# Why do the black points turn upward?

A four-band model of holes in a 10 nm InGaAs-like well between InP-like barriers needs a rule for ordering the momentum operator and the material parameters, which jump at each interface. The ordering parameter $\lambda$ labels the choice; $\lambda=-1$ is a wrong one. It binds a false state to the interface, inside the band gap. Hole energy $E$ counts downward from the well's valence edge, so this state has $E<0$.

In panel (c), the salmon curve is the grid-free result for a single interface. The markers come from solving the whole well on a mesh of spacing $h$.

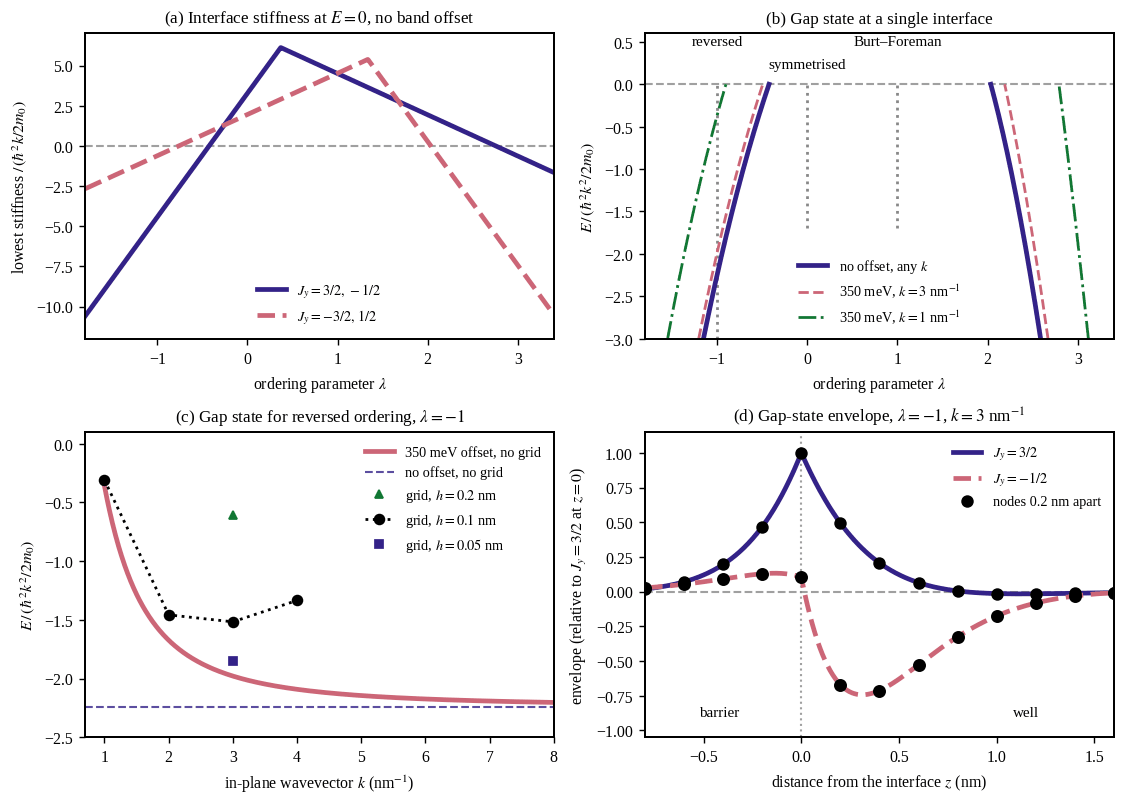

## Question

Between $k=3$ and $4\ \mathrm{nm^{-1}}$ the black points rise, while the salmon curve keeps falling. Why?

- **A.** The false state is moving back towards the valence edge.
- **B.** The 350 meV barrier pushes the state up more strongly as $k$ grows.
- **C.** The mesh creates the state, so refining it would remove the state.
- **D.** The state shrinks as $k$ grows, and the fixed mesh resolves it less well.

## Answer: D

With no band offset, the only length in the interface problem is $1/k$. The mesh error in the plotted ratio should then depend on the product $kh$, not on $h$ alone. The offset spoils this scaling somewhat, but the markers still follow it. Measure their heights above the salmon curve:

| $k$ (nm⁻¹) | $h$ (nm) | $kh$ | Height above curve |
|---|---|---|---|
| 3 | 0.1 | 0.3 | 0.5 |
| 4 | 0.1 | 0.4 | 0.8 |
| 3 | 0.2 | 0.6 | 1.4 |

Raising $k$ at fixed $h$ acts like coarsening the mesh. Panel (d) shows what is lost: just right of the interface, the dashed component plunges from slightly positive to about $-0.7$ between two nodes 0.2 nm apart.

**A fails** because the vertical axis is divided by $k^2$. Multiply it back: $-1.5\times 9\approx-14$ at $k=3$, but $-1.3\times16\approx-21$ at $k=4$, in units of $\hbar^2/2m_0$ times $\mathrm{nm^{-2}}$. The energy itself goes deeper into the gap.

**B fails** because the salmon curve contains the same barrier and does not turn. On this scale a fixed offset fades as $1/k^2$, which is why the curve approaches the no-offset line.

**C fails** at $k=3$: from green triangle to black circle to blue square, refinement drives the state *down*, towards the grid-free result. The fault lies in the operator, and a coarse mesh partly hides it.

Such large $k$ lie beyond the range where a four-band model describes a real crystal. Here they test the operator, and a calculation that admits them can still pick up the false state.